\section*{Appendix: Exhaustion of a finite vapour charge in a sealed ampoule}

\subsection*{Premises}

An isothermal ampoule holds $N_0$ dopant atoms as a well-mixed vapour of volume $V$, with $C_g(t)$ atoms per unit volume. There is no condensed source, and the walls take up no dopant. The wafers have a total exposed area $A$, are initially undoped, and are treated as semi-infinite, with depth $x\ge0$ and constant diffusivity $D$. Their surface concentration follows the vapour without delay, $C_s(t)=C(0,t)=HC_g(t)$, with a constant partition coefficient $H$. Its initial value is $C_0=HN_0/V$.

The vapour loses what diffuses into the wafers, $V\,dC_g/dt=AD\,\partial_xC|_{x=0}$. The concentration $C(x,t)$, which vanishes as $x\to\infty$, therefore obeys
\begin{equation}
\partial_tC=D\,\partial_x^2C,\qquad
\frac{dC_s}{dt}=gD\,\partial_xC\big|_{x=0},\qquad
g=\frac{AH}{V}.
\label{eq:problem}
\end{equation}
With the dose $Q=\int_0^\infty C\,dx$, conservation of atoms reads
\begin{equation}
Q+\frac{C_s}{g}=\frac{C_0}{g}=\frac{N_0}{A}.
\label{eq:balance}
\end{equation}
The vapour thus holds as many atoms as a wafer layer of thickness $1/g$ at concentration $C_s$.

\subsection*{A model with one basis function}

Define $w=C-g^{-1}\partial_xC$, which satisfies the same diffusion equation as $C$. At the surface, Eq.~\eqref{eq:problem} gives $\partial_x^2C=g\,\partial_xC$, so that $\partial_xw=0$ there. By Eq.~\eqref{eq:balance}, $\int_0^\infty w\,dx=C_0/g$ at all $t>0$, and initially $w$ vanishes for $x>0$. A single Gaussian meets all these conditions:
\begin{equation}
w(x,t)=\frac{C_0}{g\sqrt{\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right).
\label{eq:mode}
\end{equation}
Solving the definition of $w$ for the $C$ that decays at depth, and completing the square in the exponent, gives
\begin{equation}
\begin{aligned}
C(x,t)&=g\int_x^\infty e^{-g(y-x)}\,w(y,t)\,dy\\
&=C_0\,e^{gx+g^2Dt}\,\mathrm{erfc}\left(\frac{x}{2\sqrt{Dt}}+g\sqrt{Dt}\right).
\end{aligned}
\label{eq:profile}
\end{equation}
At $x=0$ this becomes
\begin{equation}
C_s=C_0f(\tau),\qquad
f(\tau)=e^{\tau}\,\mathrm{erfc}\sqrt{\tau},\qquad
\tau=\frac{t}{t_*},\qquad t_*=\frac{1}{g^2D}.
\label{eq:result}
\end{equation}
Here $f$ is the fraction of the charge still in the vapour, and $Q=(N_0/A)(1-f)$.

\subsection*{Comparison with the general solution}

Equation~\eqref{eq:problem} can also be solved without choosing a profile. Let a tilde denote the Laplace transform in $\tau$, with variable $p$. The decaying solution of the diffusion equation is $\tilde C=\tilde C_s\,e^{-gx\sqrt p}$, and the surface condition becomes $p\tilde C_s-C_0=-\sqrt p\,\tilde C_s$. Hence
\begin{equation}
\frac{\tilde C_s}{C_0}=\frac{1}{p+\sqrt p}.
\label{eq:laplace}
\end{equation}
The function in Eq.~\eqref{eq:result} satisfies $f'=f-(\pi\tau)^{-1/2}$ with $f(0)=1$. Its transform is $(1-p^{-1/2})/(p-1)$, which equals Eq.~\eqref{eq:laplace}. By the uniqueness of the Laplace transform, the model with one Gaussian reproduces the general solution exactly.

The representation
\begin{equation}
f(\tau)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2u\sqrt\tau}\,du
\end{equation}
shows that $f$ falls monotonically, with the limits
\begin{equation}
f=1-2\sqrt{\tau/\pi}+O(\tau)\quad(\tau\to0),\qquad
f\simeq\frac{1}{\sqrt{\pi\tau}}\quad(\tau\to\infty).
\label{eq:limits}
\end{equation}
For $t\ll t_*$ the dose is $Q\simeq2C_0\sqrt{Dt/\pi}$, that of predeposition at constant surface concentration. For $t\gg t_*$ the surface concentration is $C_s\simeq N_0/(A\sqrt{\pi Dt})$, that of a drive-in of the whole charge.

The time $t_*$ is therefore the scale of the crossover, and depletion is well advanced when it is reached: $f(1)=0.428$, so more than half the charge has left the vapour. The fraction $f$ passes $9/10$ at $\tau_{9/10}=0.00927$, $1/2$ at $\tau=0.591$ and $1/10$ at $\tau=30.9$.

A finite set of sites with constant exchange rates has a matrix exponential as its solution. This is analytic in $t$ and cannot contain the $\sqrt\tau$ term of Eq.~\eqref{eq:limits}. For two sites, take the vapour and one closed layer of thickness $1/g$, with concentration $C_1$ at its midplane. The flux between them is $2gD(C_s-C_1)$, so
\begin{equation}
\frac{dC_s}{d\tau}=-\frac{dC_1}{d\tau}=-2(C_s-C_1),\qquad
f_2\equiv\frac{C_s}{C_0}=\frac{1+e^{-4\tau}}{2}.
\label{eq:twosite}
\end{equation}
This fraction starts linearly in $\tau$ and levels off at $1/2$, whereas $f$ tends to zero.

Over what times does each simpler description follow the exact fraction in the vapour? The plot shows $f$, its two limits and $f_2$ on logarithmic axes against $\tau$, which absorbs all the parameters of the ampoule. The exact curve leaves the constant surface concentration well before $t_*$ and approaches the drive-in limit $1/\sqrt{\pi\tau}$ from below at a few times $t_*$, while the two-site fraction stays roughly near $f$ only until it levels off at $1/2$ and misses the later decay altogether.

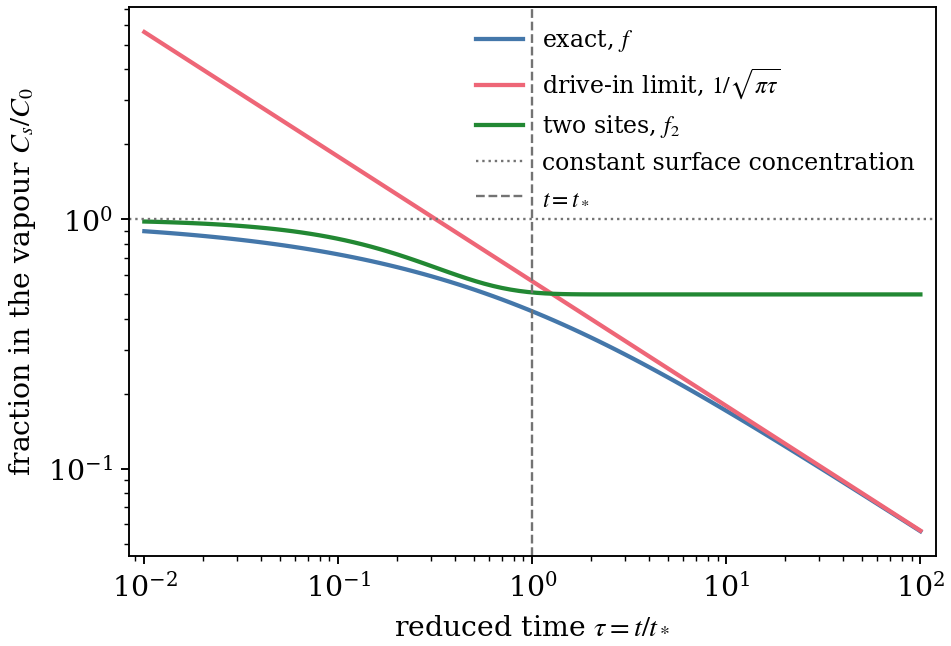

\subsection*{Numbers for a model arsenic charge over germanium}

Take $N_0=1.0 \times 10^{16}$ arsenic atoms, $V=100\,\mathrm{cm^3}$ and germanium wafers with $A=50\,\mathrm{cm^2}$ at $750\,^\circ\mathrm{C}$. At this temperature we assume the linear partition law with $H=1.0 \times 10^{4}$, and we assume $D=1.0 \times 10^{-11}\,\mathrm{cm^2/s}$. The results belong to the model with these assumed parameters. They are $C_0=1.00 \times 10^{18}\,\mathrm{cm^{-3}}$, $1/g=2\,\mu\mathrm{m}$, $t_*=4000\,\mathrm{s}$ and a limiting dose $N_0/A=2.00 \times 10^{14}\,\mathrm{cm^{-2}}$. The table follows the charge in time, with the two-site fraction in the last column.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau$ & $t$ (s) & $f=C_s/C_0$ & $Q$ (cm$^{-2}$) & $f_2$\\
\hline
$0.01$ & $40$ & $0.896$ & $2.07 \times 10^{13}$ & $0.980$\\
$0.1$ & $400$ & $0.724$ & $5.53 \times 10^{13}$ & $0.835$\\
$1$ & $4000$ & $0.428$ & $1.14 \times 10^{14}$ & $0.509$\\
$10$ & $40000$ & $0.171$ & $1.66 \times 10^{14}$ & $0.500$\\
\hline
\end{tabular}
\end{center}

After an anneal of duration $t_p=3600\,\mathrm{s}$, the surface concentration is $4.42 \times 10^{17}\,\mathrm{cm^{-3}}$. The dose is $1.12 \times 10^{14}\,\mathrm{cm^{-2}}$, against $2.14 \times 10^{14}\,\mathrm{cm^{-2}}$ for a surface held at $C_0$. Since $f$ is monotonic, keeping $C_s\ge\frac{9}{10}C_0$ throughout the anneal requires $g^2Dt_p\le\tau_{9/10}$, that is,
\begin{equation}
V\ge AH\sqrt{\frac{Dt_p}{\tau_{9/10}}}.
\end{equation}
For the model ampoule the minimum volume is $985\,\mathrm{cm^3}$, and the same $C_0$ then requires a charge of $9.85 \times 10^{16}$ atoms.